# Conductivity mass of equivalent valleys in a cubic semiconductor

**Conventions and premises.** The electron charge is $-e$ with $e>0$, and the electric field is $\mathbf F$. Within a valley, $\mathbf q$ is the wave vector measured from the minimum and $E$ the energy measured from the valley bottom:

$$E=\frac{\hbar^2}{2}\,\mathbf q^{T}M^{-1}\mathbf q .$$

The mass tensor $M$ has the eigenvalue $m_l$ along the valley axis and $m_t$ twice, perpendicular to it. Scattering is described by a scalar relaxation time $\tau(E)$, the same function in every valley. The field is uniform and static, there is no magnetic field, and the response is taken to first order in $\mathbf F$. Spin degeneracy is 2.

## Problem 1. One valley

A valley holds $n_v$ electrons per volume with the equilibrium Fermi function $f_0(E)$. Find its conductivity tensor.

**Solution.** The force $-e\mathbf F$ changes $\hbar\mathbf q$, so the steady Boltzmann equation reads

$$-\frac{e}{\hbar}\,\mathbf F\cdot\nabla_{\mathbf q}f_0=-\frac{\delta f}{\tau}.$$

With the velocity $\mathbf v=\hbar^{-1}\nabla_{\mathbf q}E=\hbar M^{-1}\mathbf q$ this gives $\delta f=e\tau f_0'\,\mathbf v\cdot\mathbf F$, where $f_0'=df_0/dE$. The current density $\mathbf j=-2e\int \mathbf v\,\delta f\,d^3q/(2\pi)^3$ then yields

$$\sigma^{(v)}=2e^2\int\frac{d^3q}{(2\pi)^3}\,\tau(E)\,(-f_0')\,\mathbf v\mathbf v^{T}.$$

Substitute $\mathbf q=M^{1/2}\mathbf w/\hbar$. Then

$$E=\frac{w^2}{2},\qquad \mathbf v=M^{-1/2}\mathbf w,\qquad d^3q=\frac{\sqrt{\det M}}{\hbar^3}\,d^3w .$$

Apart from $\mathbf w\mathbf w^T$, the integrand depends on $w=|\mathbf w|$ alone. The angular average of $\mathbf w\mathbf w^T$ is $(w^2/3)\,I=(2E/3)\,I$, and $M^{-1/2}\,I\,M^{-1/2}=M^{-1}$. Hence

$$\sigma^{(v)}=e^2M^{-1}\,\frac23\int_0^\infty g(E)\,E\,\tau(E)\,(-f_0')\,dE,\qquad g(E)=\frac{\sqrt{2E\,\det M}}{\pi^2\hbar^3},$$

where $g$ is the density of states of the valley, both spins included. Since $g\propto E^{1/2}$, its integral from 0 to $E$ is $\tfrac23Eg(E)$. Integration by parts therefore gives

$$n_v=\int_0^\infty g f_0\,dE=\frac23\int_0^\infty gE\,(-f_0')\,dE .$$

Dividing and multiplying by $n_v$ leads to

$$\boxed{\sigma^{(v)}=n_ve^2\bar\tau\,M^{-1}},\qquad \bar\tau=\frac{\int_0^\infty E^{3/2}\,\tau\,(-f_0')\,dE}{\int_0^\infty E^{3/2}\,(-f_0')\,dE},$$

for every $\tau(E)$ whose integral converges. A constant $\tau$ gives $\bar\tau=\tau$. The anisotropy of the valley enters through its inverse mass tensor.

## Problem 2. The current of one valley need not be parallel to the field

Let $\mathbf u$ be the unit vector along the valley axis and $\mathbf s$ the unit vector along the field, with angle $\theta$ between them. Find the components of $M^{-1}\mathbf s$ along and across the field.

**Solution.** The tensor with eigenvalue $1/m_l$ along $\mathbf u$ and $1/m_t$ across it is

$$M^{-1}=\frac{1}{m_t}\,I+\left(\frac1{m_l}-\frac1{m_t}\right)\mathbf u\mathbf u^{T}.$$

For $0<\theta<\pi$ write $\mathbf u=\cos\theta\,\mathbf s+\sin\theta\,\mathbf t$ with a unit vector $\mathbf t\perp\mathbf s$. Then

$$\mathbf s^{T}M^{-1}\mathbf s=\frac{\cos^2\theta}{m_l}+\frac{\sin^2\theta}{m_t},\qquad
\mathbf t^{T}M^{-1}\mathbf s=\left(\frac1{m_l}-\frac1{m_t}\right)\sin\theta\cos\theta .$$

If $m_l\neq m_t$, the second component vanishes when the field lies along the axis or perpendicular to it. At other angles the valley carries a transverse current.

## Problem 3. Three equally populated X valleys

In a face-centred cubic lattice with cubic lattice constant $a$, the points $(2\pi/a)(\pm1,0,0)$ differ by the reciprocal lattice vector $(4\pi/a)(1,0,0)$. They are one point of the Brillouin zone. Minima at X therefore form three complete spheroids with axes $\hat{\mathbf x},\hat{\mathbf y},\hat{\mathbf z}$. Find the total conductivity for the electron density $n$.

**Solution.** The three valleys have equal bottoms, equal masses and a common Fermi level, so each holds $n/3$ and has the same $\bar\tau$. Their contributions add:

$$\sigma=\frac{ne^2\bar\tau}{3}\left[\frac{3}{m_t}\,I+\left(\frac1{m_l}-\frac1{m_t}\right)\left(\hat{\mathbf x}\hat{\mathbf x}^T+\hat{\mathbf y}\hat{\mathbf y}^T+\hat{\mathbf z}\hat{\mathbf z}^T\right)\right].$$

The sum of the three projectors is $I$. Thus

$$\boxed{\sigma=\frac{ne^2\bar\tau}{m_c}\,I,\qquad \frac1{m_c}=\frac13\left(\frac1{m_l}+\frac2{m_t}\right),\qquad m_c=\frac{3m_lm_t}{m_t+2m_l}} .$$

The total tensor is a multiple of the unit matrix. The transverse currents of Problem 2 cancel in the sum, and the conductivity is the same for every field direction.

## Problem 4. Any number of cubic valleys

Let $N_v$ equivalent spheroidal valleys have axes $\mathbf u_1,\dots,\mathbf u_{N_v}$. The rotations of the cubic crystal permute these axes, up to the sign of each vector. Show that $m_c$ does not depend on $N_v$.

**Solution.** Define $S=\sum_v\mathbf u_v\mathbf u_v^T$. A sign change of $\mathbf u_v$ leaves its term unchanged, and a crystal rotation $R$ reorders the terms, so $RSR^T=S$.

- The half turn about $z$ reverses $x$ and $y$. It requires $S_{xz}=-S_{xz}$ and $S_{yz}=-S_{yz}$, so both vanish.
- The half turn about $x$ gives $S_{xy}=0$ in the same way.
- The threefold rotation about [111] permutes $x,y,z$ cyclically, so $S_{xx}=S_{yy}=S_{zz}$.
- Each $\mathbf u_v$ has unit length, so $\operatorname{tr}S=N_v$.

Therefore $S=(N_v/3)\,I$. With $n/N_v$ electrons per volume in each valley,

$$\sigma=\frac{ne^2\bar\tau}{N_v}\left[\frac{N_v}{m_t}+\frac{N_v}{3}\left(\frac1{m_l}-\frac1{m_t}\right)\right]I=\frac{ne^2\bar\tau}{m_c}\,I,$$

with the $m_c$ of Problem 3. The number of valleys cancels at fixed $n$ and $\bar\tau$. Four valleys along the $\langle111\rangle$ axes obey the same formula as three along $\langle100\rangle$.

## Problem 5. What equal population contributes

Let the three X valleys hold the fractions $p_x,p_y,p_z$ of the electrons, with $p_x+p_y+p_z=1$, and let $\tau$ be constant. Which part of the result survives?

**Solution.** The tensor is diagonal in the cubic axes, with

$$\sigma_{ii}=ne^2\tau\left[\frac1{m_t}-\left(\frac1{m_t}-\frac1{m_l}\right)p_i\right],\qquad i=x,y,z .$$

For $m_l\ne m_t$ the three entries agree exactly when $p_x=p_y=p_z=1/3$. Isotropy thus requires equal populations. The mean of the entries uses the sum of the fractions alone:

$$\frac{\sigma_{xx}+\sigma_{yy}+\sigma_{zz}}3=\frac{ne^2\tau}{m_c}.$$

The mass $m_c$ therefore still fixes the mean conductivity over three perpendicular directions.

## Problem 6. Conductivity mass and density-of-states mass

Define $m_d$ as the isotropic mass that reproduces the density of states of one valley, and $m_D$ as the one that reproduces that of all $N_v$ valleys. Compare them with $m_c$.

**Solution.** In Problem 1, $\det M=m_lm_t^2$. An isotropic valley has $\det M=m^3$. Equating the densities of states gives

$$m_d=(m_lm_t^2)^{1/3},\qquad m_D=N_v^{2/3}\,m_d .$$

The inequality between the arithmetic and geometric means, applied to $1/m_l,\,1/m_t,\,1/m_t$, yields

$$\frac1{m_c}\ge\left(\frac1{m_lm_t^2}\right)^{1/3}=\frac1{m_d},\qquad\text{so}\qquad m_c\le m_d\le m_D .$$

The first equality holds for $m_l=m_t$, the second for $N_v=1$. The density-of-states mass $m_D$ counts the valleys, while the conductivity mass averages their inverse masses.

## Problem 7. Application to a model of AlAs X valleys

Consider a model of zinc-blende AlAs in which all conduction electrons are assumed to occupy three equivalent parabolic valleys at X. The assumed masses are $m_l=$ 1.0 $m_e$ and $m_t=$ 0.2 $m_e$, with $m_e$ the free-electron mass. The assumed constant relaxation time is 0.05 ps. The electron density is 10¹⁷ cm$^{-3}$, and a field of 100 V/cm points along [112].

(a) Find $m_c$, the mobility and the conductivity.
(b) Find the current density of each valley and the total.
(c) Find the conductivities along $x$ and $z$ if the $z$ valley holds an assumed fraction 0.5 of the electrons and the other two share the rest equally.

**Solution.** (a) Problem 3 gives

- conductivity mass: $m_c=$ 0.273 $m_e$
- mobility: $\mu=e\tau/m_c=$ 322 cm$^2$/(V s)
- conductivity: $\sigma=ne\mu=$ 5.17 S/cm

For comparison, Problem 6 gives $m_d=$ 0.342 $m_e$ and, with $N_v=3$, $m_D=$ 0.711 $m_e$. The arithmetic mean $(m_l+2m_t)/3$ is 0.467 $m_e$. Putting it in place of $m_c$ would make the conductivity too small by a factor of 1.71.

(b) The field direction is $\mathbf s=(1,1,2)/\sqrt6$. Each valley contributes $\mathbf j^{(v)}=(ne^2\tau F/3)\,M_v^{-1}\mathbf s$, where $F=|\mathbf F|$. In A/cm$^2$:

| Valley axis | $j_x$ | $j_y$ | $j_z$ |
|---|---:|---:|---:|
| $x$ | 19.2 | 95.9 | 192 |
| $y$ | 95.9 | 19.2 | 192 |
| $z$ | 95.9 | 95.9 | 38.3 |
| Sum | 211 | 211 | 422 |

No single valley current has the component ratio $1:1:2$ of the field, but the sum has it. The magnitude of the sum is 517 A/cm$^2$, which equals $\sigma F$.

(c) Problem 5 gives $\sigma_{xx}=\sigma_{yy}=$ 5.64 S/cm and $\sigma_{zz}=$ 4.23 S/cm. The conductivity along $z$ is the smaller one, because the most populated valley has its heavy mass along $z$. The mean $(2\sigma_{xx}+\sigma_{zz})/3$ is 5.17 S/cm, the value of part (a).

Part (c) applies the diagonal tensor of Problem 5, whose entries are plotted here against the fraction $p_z$, with the rest shared equally by the $x$ and $y$ valleys and with $m_l=$ 1.0 $m_e$, $m_t=$ 0.2 $m_e$, $\tau=$ 0.05 ps and $n=$ 10¹⁷ cm$^{-3}$ held fixed. As $p_z$ grows, $\sigma_{zz}$ falls and $\sigma_{xx}=\sigma_{yy}$ rises, while their mean over the three axes stays at 5.17 S/cm. All three lines meet at $p_z=1/3$, the equal population at which the conductivity is isotropic.

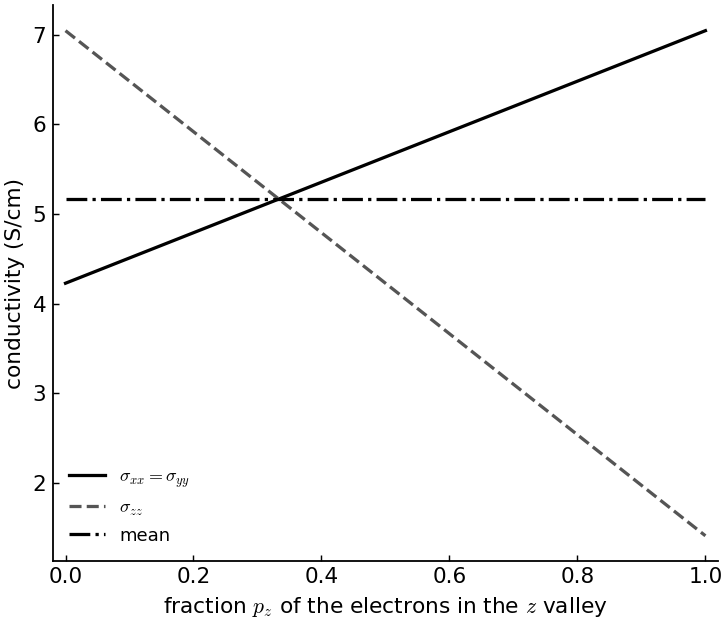

These numbers belong to the model with its assumed masses, relaxation time and populations. For equal populations its conductivity is $ne^2\tau/m_c$ in every field direction.